\section*{Biorthogonal singlet projection manifold for singles and doubles}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[(P1)] The one-electron space is spanned by a finite set of real orthonormal spatial orbitals, the same for the spins $\alpha$ and $\beta$. The operators $a^\dagger_{p\sigma}$, $a_{p\sigma}$ obey the canonical anticommutation relations.
\item[(P2)] The Fermi vacuum $|\Phi\rangle$ is the normalised closed-shell determinant with $n_o$ doubly occupied orbitals. The other $n_v$ orbitals are virtual. All states have $2n_o$ electrons.
\end{itemize}

Indices $i,j,k,l$ are occupied, $a,b,c,d$ virtual, $p,q,r,s$ general; $\sigma,\tau$ are spins. Sums are unrestricted unless marked. Amplitudes are real. Define
\begin{equation}
X^\sigma_{pq}=a^\dagger_{p\sigma}a_{q\sigma},\qquad
E_{pq}=X^\alpha_{pq}+X^\beta_{pq},\qquad E_{pq}^\dagger=E_{qp},
\end{equation}
and the singles and doubles kets
\begin{equation}
|\Phi_i^a\rangle=E_{ai}|\Phi\rangle,\qquad
|\Phi_{ij}^{ab}\rangle=E_{ai}E_{bj}|\Phi\rangle .
\label{kets}
\end{equation}
Their adjoints are called the plain bras. We seek dual bras, each of which picks out one coefficient from an expansion in the kets \eqref{kets}.

\subsection*{2. Algebra on the Fermi vacuum}

For spin orbitals $P,Q,R,S$ the anticommutation relations give
\begin{equation}
[a^\dagger_Pa_Q,\,a^\dagger_Ra_S]=\delta_{QR}\,a^\dagger_Pa_S-\delta_{PS}\,a^\dagger_Ra_Q .
\label{socomm}
\end{equation}
Summing over both spins,
\begin{equation}
[E_{pq},E_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}.
\label{comm}
\end{equation}
An occupied index cannot equal a virtual one, so $[E_{ai},E_{bj}]=0$. Hence the pair symmetry
\begin{equation}
|\Phi_{ij}^{ab}\rangle=|\Phi_{ji}^{ba}\rangle .
\label{pair}
\end{equation}
Annihilating an electron in an empty spin orbital, or creating one in a filled spin orbital, gives zero. Therefore
\begin{equation}
E_{ia}|\Phi\rangle=0,\qquad E_{ab}|\Phi\rangle=0,\qquad
E_{ij}|\Phi\rangle=2\delta_{ij}|\Phi\rangle,\qquad \langle\Phi|E_{ai}=0 .
\label{vac}
\end{equation}

\emph{Spin.} With $S_+=\sum_r a^\dagger_{r\alpha}a_{r\beta}$, Eq.~\eqref{socomm} gives
\begin{equation}
[S_+,X^\alpha_{pq}]=-a^\dagger_{p\alpha}a_{q\beta},\qquad
[S_+,X^\beta_{pq}]=+a^\dagger_{p\alpha}a_{q\beta}.
\end{equation}
The two cancel, so $E_{pq}$ commutes with $S_+$. Taking adjoints, it commutes with $S_-$, and then with $S_z=\frac12[S_+,S_-]$. The closed shell is annihilated by $S_\pm$ and $S_z$. So are the kets \eqref{kets}: they are singlets.

\emph{Rank.} The Hermitian operator $N_v=\sum_aE_{aa}$ counts virtual electrons; its eigenvalue is the excitation rank. Since $[N_v,E_{ai}]=E_{ai}$, the vacuum, the singles and the doubles have ranks 0, 1 and 2. States of different rank are orthogonal, and each rank can be treated separately.

\subsection*{3. Overlaps}

The method is to commute each de-excitation operator to the right until it meets the vacuum. From \eqref{comm},
\begin{equation}
[E_{ia},E_{ck}]=\delta_{ac}E_{ik}-\delta_{ik}E_{ca}.
\label{deex}
\end{equation}
With \eqref{vac} this gives
\begin{equation}
E_{ia}|\Phi_k^c\rangle=2\delta_{ac}\delta_{ik}|\Phi\rangle,\qquad
\langle\Phi_i^a|\Phi_k^c\rangle=2\delta_{ac}\delta_{ik}.
\label{S1}
\end{equation}
The singles are orthogonal, with squared norm 2.

For the doubles we need the action of the two operators on the right of \eqref{deex} on a single. From $[E_{ik},E_{dl}]=-\delta_{il}E_{dk}$ and $[E_{ca},E_{dl}]=\delta_{ad}E_{cl}$,
\begin{equation}
E_{ik}|\Phi_l^d\rangle=2\delta_{ik}|\Phi_l^d\rangle-\delta_{il}|\Phi_k^d\rangle,\qquad
E_{ca}|\Phi_l^d\rangle=\delta_{ad}|\Phi_l^c\rangle .
\end{equation}
Write $E_{ia}E_{ck}=[E_{ia},E_{ck}]+E_{ck}E_{ia}$, apply it to $|\Phi_l^d\rangle$, and use \eqref{S1} in the last term:
\begin{equation}
\begin{aligned}
E_{ia}|\Phi_{kl}^{cd}\rangle={}&2\delta_{ac}\delta_{ik}|\Phi_l^d\rangle+2\delta_{ad}\delta_{il}|\Phi_k^c\rangle\\
&-\delta_{ac}\delta_{il}|\Phi_k^d\rangle-\delta_{ad}\delta_{ik}|\Phi_l^c\rangle .
\end{aligned}
\label{lemma}
\end{equation}
Close with $\langle\Phi_j^b|$. By \eqref{S1} each term gains a factor 2 and two more deltas. Introduce the pair-symmetric delta
\begin{equation}
\Delta_{ij,kl}^{ab,cd}=\delta_{ac}\delta_{ik}\,\delta_{bd}\delta_{jl}+\delta_{ad}\delta_{il}\,\delta_{bc}\delta_{jk}.
\end{equation}
The first line of \eqref{lemma} yields $4\Delta$. The second yields $-2\Delta$ with $i$ and $j$ interchanged:
\begin{equation}
\langle\Phi_{ij}^{ab}|\Phi_{kl}^{cd}\rangle=4\,\Delta_{ij,kl}^{ab,cd}-2\,\Delta_{ji,kl}^{ab,cd}.
\label{S2}
\end{equation}
The overlap vanishes unless $\{i,j\}=\{k,l\}$ and $\{a,b\}=\{c,d\}$. It is thus block diagonal, with one block for each orbital configuration. For $i\ne j$ and $a\ne b$ the block holds the two kets $E_{ai}E_{bj}|\Phi\rangle$ and $E_{aj}E_{bi}|\Phi\rangle$, and reads
\begin{equation}
\mathbf S=\begin{pmatrix}4&-2\\-2&4\end{pmatrix}.
\label{block}
\end{equation}
If $i=j$ or $a=b$, these two kets coincide by \eqref{pair}, and the block is a single number. It is $4-2=2$ when one of the equalities holds. When both hold, $\Delta=2$ and the number is $8-4=4$.

\emph{Origin of the off-diagonal element.} For $i\ne j$, $a\ne b$, expand each ket in four determinants, $|\Phi_{ij}^{ab}\rangle=\sum_{\sigma\tau}X^\sigma_{ai}X^\tau_{bj}|\Phi\rangle$. Interchanging two annihilators of equal spin gives $X^\sigma_{aj}X^\sigma_{bi}=-X^\sigma_{ai}X^\sigma_{bj}$. For any numbers $x,y$, then,
\begin{equation}
\begin{aligned}
x|\Phi_{ij}^{ab}\rangle+y|\Phi_{ji}^{ab}\rangle=\Big[\,&x\,(X^\alpha_{ai}X^\beta_{bj}+X^\beta_{ai}X^\alpha_{bj})
+y\,(X^\alpha_{aj}X^\beta_{bi}+X^\beta_{aj}X^\alpha_{bi})\\
&+(x-y)(X^\alpha_{ai}X^\alpha_{bj}+X^\beta_{ai}X^\beta_{bj})\Big]|\Phi\rangle .
\end{aligned}
\label{dets}
\end{equation}
The six determinants are orthonormal. The squared norm is $2x^2+2y^2+2(x-y)^2=4x^2+4y^2-4xy$, in agreement with \eqref{block}. The element $-2$ comes from the two same-spin determinants, which the kets share with opposite signs.

\subsection*{4. The kets form a basis of the singlets}

Every multiplet of integer spin has one state with $M_S=0$. Every such multiplet other than a singlet also has one with $M_S=1$. The number of singlets in a configuration is therefore the number of its $M_S=0$ determinants minus the number of its $M_S=1$ determinants. This is $6-4=2$ for four open shells, $2-1=1$ for two, and 1 for none.

A singly excited configuration has two open shells, so $|\Phi_i^a\rangle$ spans its singlet space. The doubly excited configurations are:

\begin{center}
\begin{tabular}{lcccc}
\hline
case & configurations & open shells & singlets & overlap block\\
\hline
$i=j$, $a=b$ & $n_on_v$ & 0 & 1 & 4\\
$i=j$, $a<b$ & $n_o\binom{n_v}{2}$ & 2 & 1 & 2\\
$i<j$, $a=b$ & $n_v\binom{n_o}{2}$ & 2 & 1 & 2\\
$i<j$, $a<b$ & $\binom{n_o}{2}\binom{n_v}{2}$ & 4 & 2 & $\mathbf S$\\
\hline
\end{tabular}
\end{center}

The matrix $\mathbf S$ has the eigenvalues 2 and 6, with eigenvectors $(1,1)$ and $(1,-1)$. Every block is thus positive definite, and the distinct kets are linearly independent. In each row their number equals the number of singlets. They form a basis of the rank-2 singlet space, of dimension
\begin{equation}
n_on_v+n_o\binom{n_v}{2}+n_v\binom{n_o}{2}+2\binom{n_o}{2}\binom{n_v}{2}
=\frac{n_on_v(n_on_v+1)}{2}.
\end{equation}
This is the number of unordered pairs of compound indices. Fix any order of the compound indices and label the basis by $(ai)\ge(bj)$.

\subsection*{5. The dual bras}

A basis with a nonsingular overlap matrix has a unique dual basis within its own span, with coefficients given by the inverse overlap. For the singles, \eqref{S1} gives at once
\begin{equation}
\boxed{\;\langle\bar\Phi_i^a|=\tfrac12\langle\Phi|E_{ia},\qquad
\langle\bar\Phi_i^a|\Phi_k^c\rangle=\delta_{ac}\delta_{ik}.\;}
\label{dual1}
\end{equation}
For the doubles, the block structure restricts the trial bra to $x\langle\Phi_{ij}^{ab}|+y\langle\Phi_{ji}^{ab}|$. By \eqref{S2} its overlap with $|\Phi_{kl}^{cd}\rangle$ is
\begin{equation}
(4x-2y)\,\Delta_{ij,kl}^{ab,cd}+(4y-2x)\,\Delta_{ji,kl}^{ab,cd}.
\end{equation}
Require $4x-2y=1$ and $4y-2x=0$. The second condition gives $x=2y$, and the first then gives $y=\frac16$, $x=\frac13$. Equivalently,
\begin{equation}
\mathbf S^{-1}=\frac1{12}\begin{pmatrix}4&2\\2&4\end{pmatrix}
=\begin{pmatrix}1/3&1/6\\1/6&1/3\end{pmatrix}.
\end{equation}
Hence
\begin{equation}
\boxed{\;\langle\bar\Phi_{ij}^{ab}|=\tfrac13\langle\Phi_{ij}^{ab}|+\tfrac16\langle\Phi_{ji}^{ab}|,\qquad
\langle\bar\Phi_{ij}^{ab}|\Phi_{kl}^{cd}\rangle=\Delta_{ij,kl}^{ab,cd}.\;}
\label{dual2}
\end{equation}
Equation \eqref{S2} holds for all index values, so \eqref{dual2} does too. For $i=j$ or $a=b$ the bra reduces to $\frac12\langle\Phi_{ij}^{ab}|$.

\emph{Diagonal pairs.} On the restricted set $(ai)\ge(bj)$, $(ck)\ge(dl)$,
\begin{equation}
\Delta_{ij,kl}^{ab,cd}=(1+\delta_{ab}\delta_{ij})\,\delta_{ac}\delta_{ik}\delta_{bd}\delta_{jl}.
\end{equation}
The bras \eqref{dual2} are therefore biorthogonal to the kets, with overlap 2 for $(ai)=(bj)$ and 1 otherwise. Division by $1+\delta_{ab}\delta_{ij}$ makes them biorthonormal. We keep the form \eqref{dual2}, whose factor 2 is compensated in unrestricted sums with a prefactor $\frac12$.

\emph{Projectors.} Define
\begin{equation}
P_1=\sum_{ai}|\Phi_i^a\rangle\langle\bar\Phi_i^a|,\qquad
P_2=\frac12\sum_{abij}|\Phi_{ij}^{ab}\rangle\langle\bar\Phi_{ij}^{ab}| .
\label{proj}
\end{equation}
By \eqref{dual2} and \eqref{pair}, $P_2|\Phi_{kl}^{cd}\rangle=\frac12(|\Phi_{kl}^{cd}\rangle+|\Phi_{lk}^{dc}\rangle)=|\Phi_{kl}^{cd}\rangle$. A vector orthogonal to all doubles kets is annihilated, since the dual bras are combinations of plain bras. So $P_2$ is the orthogonal projector on the rank-2 singlets. The same argument with \eqref{dual1} shows that $P_1$ is the orthogonal projector on the rank-1 singlets.

\emph{Relation to a determinant.} Let $|\Theta_{ij}^{ab}\rangle=X^\alpha_{ai}X^\beta_{bj}|\Phi\rangle$. It is orthogonal to the same-spin terms of $|\Phi_{kl}^{cd}\rangle$. The terms $X^\alpha_{ck}X^\beta_{dl}$ and $X^\beta_{ck}X^\alpha_{dl}$ give the two products of deltas in $\Delta$, so
\begin{equation}
\langle\Theta_{ij}^{ab}|\Phi_{kl}^{cd}\rangle=\Delta_{ij,kl}^{ab,cd}.
\end{equation}
The determinant and the dual vector have equal overlaps with a whole basis of the rank-2 singlets, and the dual vector lies in that space. Therefore
\begin{equation}
|\bar\Phi_{ij}^{ab}\rangle=P_2|\Theta_{ij}^{ab}\rangle .
\end{equation}
Projecting a singlet on a dual bra is the same as projecting it on the $\alpha\beta$ determinant. For four open shells the singlet weight of that determinant is $\langle\bar\Phi_{ij}^{ab}|\bar\Phi_{ij}^{ab}\rangle=(\mathbf S^{-1})_{11}=\frac13$.

\subsection*{6. Amplitudes and contravariant amplitudes}

Write the singlet excitation operators as
\begin{equation}
T_1=\sum_{ai}t_i^aE_{ai},\qquad
T_2=\frac12\sum_{abij}t_{ij}^{ab}E_{ai}E_{bj},\qquad t_{ij}^{ab}=t_{ji}^{ba}.
\label{T}
\end{equation}
The symmetry costs no generality: by \eqref{pair}, a part antisymmetric under $(ai)\leftrightarrow(bj)$ drops out of the sum. It implies $\frac12\sum_{cdkl}\Delta_{ij,kl}^{ab,cd}\,t_{kl}^{cd}=t_{ij}^{ab}$. The dual bras thus return the amplitudes, diagonal pairs included:
\begin{equation}
\langle\bar\Phi_i^a|T_1|\Phi\rangle=t_i^a,\qquad
\langle\bar\Phi_{ij}^{ab}|T_2|\Phi\rangle=t_{ij}^{ab}.
\label{extract}
\end{equation}
The plain bras, by \eqref{S1} and \eqref{S2}, return
\begin{equation}
\langle\Phi_i^a|T_1|\Phi\rangle=2t_i^a,\qquad
\langle\Phi_{ij}^{ab}|T_2|\Phi\rangle=4t_{ij}^{ab}-2t_{ji}^{ab}=2\,\tilde t_{ij}^{ab},
\label{plain}
\end{equation}
where
\begin{equation}
\boxed{\;\tilde t_{ij}^{ab}=2t_{ij}^{ab}-t_{ji}^{ab}.\;}
\label{tilde}
\end{equation}
A tilde on any pair-symmetric array denotes this combination, which is again pair symmetric. Add twice \eqref{tilde} to its copy with $i$ and $j$ interchanged. The amplitude $t_{ji}^{ab}$ cancels, leaving the inverse relation
\begin{equation}
t_{ij}^{ab}=\tfrac13\big(2\tilde t_{ij}^{ab}+\tilde t_{ji}^{ab}\big).
\label{inverse}
\end{equation}
Now insert \eqref{dual2}, rename $i\leftrightarrow j$ in its second term, and use \eqref{inverse}:
\begin{equation}
\sum_{abij}\tilde t_{ij}^{ab}|\bar\Phi_{ij}^{ab}\rangle
=\sum_{abij}\big(\tfrac13\tilde t_{ij}^{ab}+\tfrac16\tilde t_{ji}^{ab}\big)|\Phi_{ij}^{ab}\rangle
=T_2|\Phi\rangle .
\end{equation}
The $\tilde t_{ij}^{ab}$ are the coefficients of the same state on the dual vectors, in a sum without the prefactor $\frac12$. By convention we call the dual vectors contravariant configurations, and the $\tilde t_{ij}^{ab}$ contravariant amplitudes.

Let $G_2$ be a second operator of the form \eqref{T}, with amplitudes $g_{ij}^{ab}$. Expanding the bra and using \eqref{plain},
\begin{equation}
\langle\Phi|G_2^\dagger T_2|\Phi\rangle=\sum_{abij}g_{ij}^{ab}\,\tilde t_{ij}^{ab}.
\label{inner}
\end{equation}
A scalar product pairs one ordinary array with one contravariant array. The choice $G_2=T_2$ gives the squared norm.

\subsection*{7. Projected equations}

\begin{itemize}
\item[(P3)] The electronic Hamiltonian is spin free, with real symmetric one-electron integrals $h_{pq}$ and real Coulomb integrals $(pq|rs)$. In this notation $p,q$ belong to electron 1 and $r,s$ to electron 2.
\end{itemize}
Then
\begin{equation}
H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,e_{pqrs},
\end{equation}
\begin{equation}
e_{pqrs}=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}=E_{pq}E_{rs}-\delta_{qr}E_{ps}.
\end{equation}
On the vacuum, $e_{pqrs}$ gives zero unless $q$ and $s$ are occupied. Three cases remain. If $p$ and $r$ are both occupied, the result is a multiple of $|\Phi\rangle$. If one is virtual, the term is $e_{aikl}|\Phi\rangle=2\delta_{kl}|\Phi_i^a\rangle-\delta_{ik}|\Phi_l^a\rangle$; it occurs twice because $e_{pqrs}=e_{rspq}$. If both are virtual, the term is $e_{aibj}|\Phi\rangle=|\Phi_{ij}^{ab}\rangle$. Collecting terms, with $\mathcal E_0=\langle\Phi|H|\Phi\rangle$,
\begin{equation}
H|\Phi\rangle=\mathcal E_0|\Phi\rangle+\sum_{ai}f_{ai}|\Phi_i^a\rangle
+\frac12\sum_{abij}(ai|bj)\,|\Phi_{ij}^{ab}\rangle ,
\label{HPhi}
\end{equation}
where $f_{pq}=h_{pq}+\sum_k[2(pq|kk)-(pk|kq)]$ is the Fock matrix. The excited part has the form \eqref{T}. Hence \eqref{extract} gives
\begin{equation}
\langle\bar\Phi_i^a|H|\Phi\rangle=f_{ai},\qquad
\langle\bar\Phi_{ij}^{ab}|H|\Phi\rangle=(ai|bj),
\label{Hdual}
\end{equation}
whereas the plain doubles bra gives $4(ai|bj)-2(aj|bi)$.

\emph{Coupled cluster.} Put $T=T_1+T_2$ and $|\Omega\rangle=e^{-T}He^{T}|\Phi\rangle$. This vector is built from the $E_{pq}$ acting on the vacuum, so it is a singlet. The singles-and-doubles equations require its components of rank 1 and 2 to vanish. By \eqref{proj} and the linear independence of the kets, they read
\begin{equation}
\Omega_i^a\equiv\langle\bar\Phi_i^a|\Omega\rangle=0,\qquad
\Omega_{ij}^{ab}\equiv\langle\bar\Phi_{ij}^{ab}|\Omega\rangle=0 .
\end{equation}
There is one equation for each independent amplitude. The plain bras would give $2\Omega_i^a$ and $2\tilde\Omega_{ij}^{ab}$. Since \eqref{tilde} is invertible, both sets of equations have the same solutions.

The energy is $\mathcal E=\langle\Phi|\Omega\rangle=\langle\Phi|He^T|\Phi\rangle$, because $\langle\Phi|T=0$. The rank-2 part of $e^T$ is $T_2+\frac12T_1^2$, with amplitudes $c_{ij}^{ab}=t_{ij}^{ab}+t_i^at_j^b$. Take the scalar product with \eqref{HPhi}, using \eqref{S1} and \eqref{inner}:
\begin{equation}
\mathcal E=\mathcal E_0+2\sum_{ai}f_{ai}t_i^a+\sum_{abij}(ai|bj)\,\tilde c_{ij}^{ab}.
\label{energy}
\end{equation}

\begin{itemize}
\item[(P4)] The orbitals are canonical Hartree--Fock orbitals, $f_{pq}=\varepsilon_p\delta_{pq}$, and every virtual level lies above every occupied level.
\end{itemize}
Put $F=\sum_p\varepsilon_pE_{pp}$, $V=H-F$ and $D_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0$. By \eqref{comm}, $[F,E_{ai}]=(\varepsilon_a-\varepsilon_i)E_{ai}$. So $[F,T]$ is an excitation operator of the form \eqref{T} and commutes with $T$. The commutator expansion terminates, $e^{-T}Fe^T=F+[F,T]$, and \eqref{extract} gives
\begin{equation}
\Omega_{ij}^{ab}=D_{ij}^{ab}\,t_{ij}^{ab}+\langle\bar\Phi_{ij}^{ab}|e^{-T}Ve^{T}|\Phi\rangle .
\label{resid}
\end{equation}
With dual bras the Fock term contains a single amplitude. With plain bras it would be $D_{ij}^{ab}(4t_{ij}^{ab}-2t_{ji}^{ab})$, which couples the two amplitudes of a block.

\emph{Lowest order.} Count $V$ as first order and expand $T$ in powers of it. At first order the last term of \eqref{resid} is $\langle\bar\Phi_{ij}^{ab}|V|\Phi\rangle=(ai|bj)$, by \eqref{Hdual} and because $F|\Phi\rangle$ is a multiple of $|\Phi\rangle$. The singles equation is likewise $(\varepsilon_a-\varepsilon_i)t_i^a+f_{ai}=0$, so the first-order singles vanish. From here on $t$ denotes the first-order doubles amplitude. With \eqref{energy} we obtain the second-order M{\o}ller--Plesset energy:
\begin{equation}
t_{ij}^{ab}=-\frac{(ai|bj)}{D_{ij}^{ab}},\qquad
\mathcal E^{(2)}=\sum_{abij}(ai|bj)\,\tilde t_{ij}^{ab}.
\label{mp2}
\end{equation}
For a block with $i<j$, $a<b$, write $u=(ai|bj)$, $w=(aj|bi)$ and $D=D_{ij}^{ab}$. Each of its two kets occurs twice in the unrestricted sum, so the block contributes
\begin{equation}
\mathcal E^{(2)}_{\mathrm{block}}=-\frac{2\,[u(2u-w)+w(2w-u)]}{D}
=-\frac{(u+w)^2}{D}-\frac{3(u-w)^2}{D}\le0 .
\label{eblock}
\end{equation}
The last two terms belong to the eigenvectors $(1,1)$ and $(1,-1)$ of $\mathbf S$. Their weights stand in the ratio of the eigenvalues 2 and 6.

\emph{Range of validity.} The dual bras \eqref{dual1} and \eqref{dual2} and the amplitudes \eqref{tilde} rest on (P1) and (P2). Equations \eqref{HPhi}--\eqref{energy} need (P3) as well, and \eqref{resid}--\eqref{eblock} need (P4) in addition.

\subsection*{8. Illustration: core--valence doubles in a model of LiH}

Take four electrons in four orbitals obeying (P1)--(P4). Orbital 1 stands for the lithium core and orbital 2 for the valence bond orbital. Orbitals 3 and 4 are virtual. All orbital energies and integrals below are assumed round parameters, so the results are those of the model and not of the real molecule. The assumed orbital energies are
\begin{equation}
\varepsilon_1=-65\ \mathrm{eV},\quad \varepsilon_2=-8\ \mathrm{eV},\quad
\varepsilon_3=2\ \mathrm{eV},\quad \varepsilon_4=12\ \mathrm{eV}.
\end{equation}
The assumed integrals are
\begin{equation}
\begin{aligned}
(31|32)&=0.2\ \mathrm{eV}, & (41|42)&=0.3\ \mathrm{eV},\\
u=(31|42)&=0.4\ \mathrm{eV}, & w=(32|41)&=0.1\ \mathrm{eV}.
\end{aligned}
\end{equation}
With $n_o=n_v=2$ there are 10 singlet doubles. Four of them are core--valence doubles, with one hole in orbital 1 and one in orbital 2. The kets $|\Phi_{12}^{33}\rangle$ and $|\Phi_{12}^{44}\rangle$ each form a block with overlap 2. The kets $|\Phi_{12}^{34}\rangle$ and $|\Phi_{21}^{34}\rangle$ share the block $\mathbf S$.

For the latter two, the dual bras project $u$ and $w$ out of $H|\Phi\rangle$. The plain bras give the mixtures $4u-2w=1.4$ eV and $4w-2u=-0.40$ eV. Equations \eqref{mp2} and \eqref{tilde} yield the following table. Its last column counts both occurrences of each ket in the sum.

\begin{center}
\begin{tabular}{lcccc}
\hline
ket & $D_{ij}^{ab}$ (eV) & $10^3\,t_{ij}^{ab}$ & $10^3\,\tilde t_{ij}^{ab}$ & $2(ai|bj)\,\tilde t_{ij}^{ab}$ (meV)\\
\hline
$\Phi_{12}^{33}$ & $77$ & $-2.60$ & $-2.60$ & $-1.039$\\
$\Phi_{12}^{44}$ & $97$ & $-3.09$ & $-3.09$ & $-1.856$\\
$\Phi_{12}^{34}$ & $87$ & $-4.60$ & $-8.05$ & $-6.437$\\
$\Phi_{21}^{34}$ & $87$ & $-1.15$ & $2.30$ & $0.460$\\
\hline
\end{tabular}
\end{center}

Because $u>2w>0$, the contravariant amplitude $\tilde t_{21}^{34}$ has the sign opposite to $t_{21}^{34}$, and the last row contributes a positive energy. The block as a whole is negative, as \eqref{eblock} requires: its symmetric part is $-2.874$ meV and its antisymmetric part is $-3.103$ meV. The four rows add up to the core--valence pair energy
\begin{equation}
\mathcal E^{(2)}_{\mathrm{cv}}=-8.872\ \mathrm{meV}.
\end{equation}

The same energy follows from orthonormal determinants. The operator $F$ is diagonal in them, so each contributes minus the square of its coefficient in $H|\Phi\rangle$, divided by its denominator. Equation \eqref{dets} with $x=u$, $y=w$ supplies six coefficients. The kets $|\Phi_{12}^{33}\rangle$ and $|\Phi_{12}^{44}\rangle$ each supply two opposite-spin determinants, their same-spin terms being zero by the Pauli principle. The opposite-spin and same-spin sums are
\begin{equation}
\begin{aligned}
\mathcal E_{\mathrm{os}}&=-\frac{2(31|32)^2}{D_{12}^{33}}-\frac{2(41|42)^2}{D_{12}^{44}}-\frac{2(u^2+w^2)}{D_{12}^{34}}
=-6.803\ \mathrm{meV},\\
\mathcal E_{\mathrm{ss}}&=-\frac{2(u-w)^2}{D_{12}^{34}}=-2.069\ \mathrm{meV}.
\end{aligned}
\end{equation}
These ten determinants give $-8.872$ meV in total, equal to the energy from the four singlet amplitudes and their contravariant partners.

Pairing each integral with a contravariant amplitude, as in \eqref{mp2}, can make a single row of the table positive, but never a whole block. The figure shows the rows $2u\,\tilde t_{12}^{34}$ and $2w\,\tilde t_{21}^{34}$ and their sum as functions of $w$, at fixed $u=0.4$ eV and $D_{12}^{34}=87$ eV. The row of $\Phi_{21}^{34}$ rises above zero only for $0<w<u/2$, while the sum stays negative, as \eqref{eblock} requires, and reaches its maximum $-3u^2/D_{12}^{34}=-5.517$ meV at $w=u/2$.

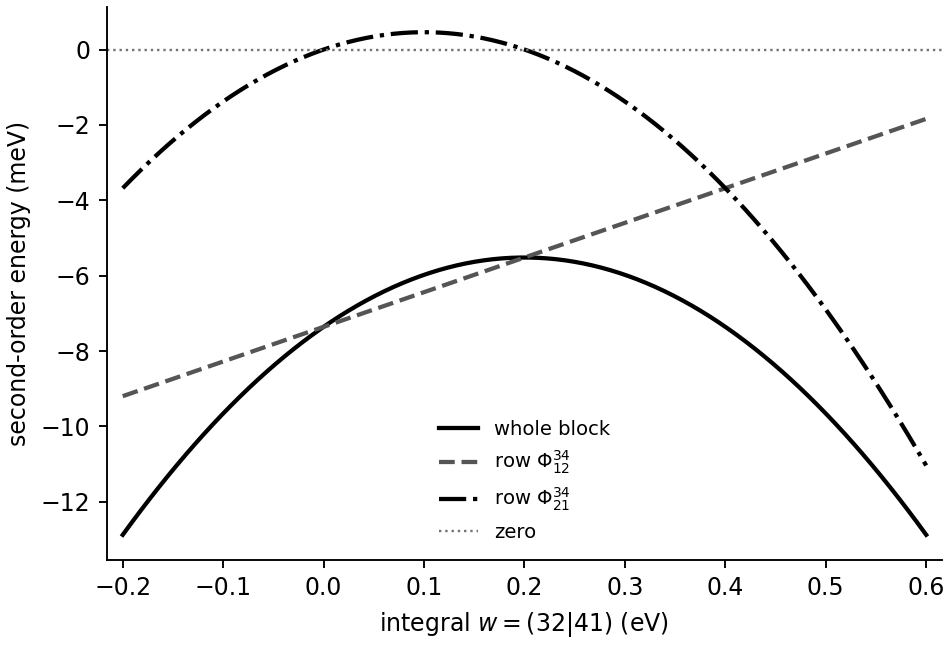

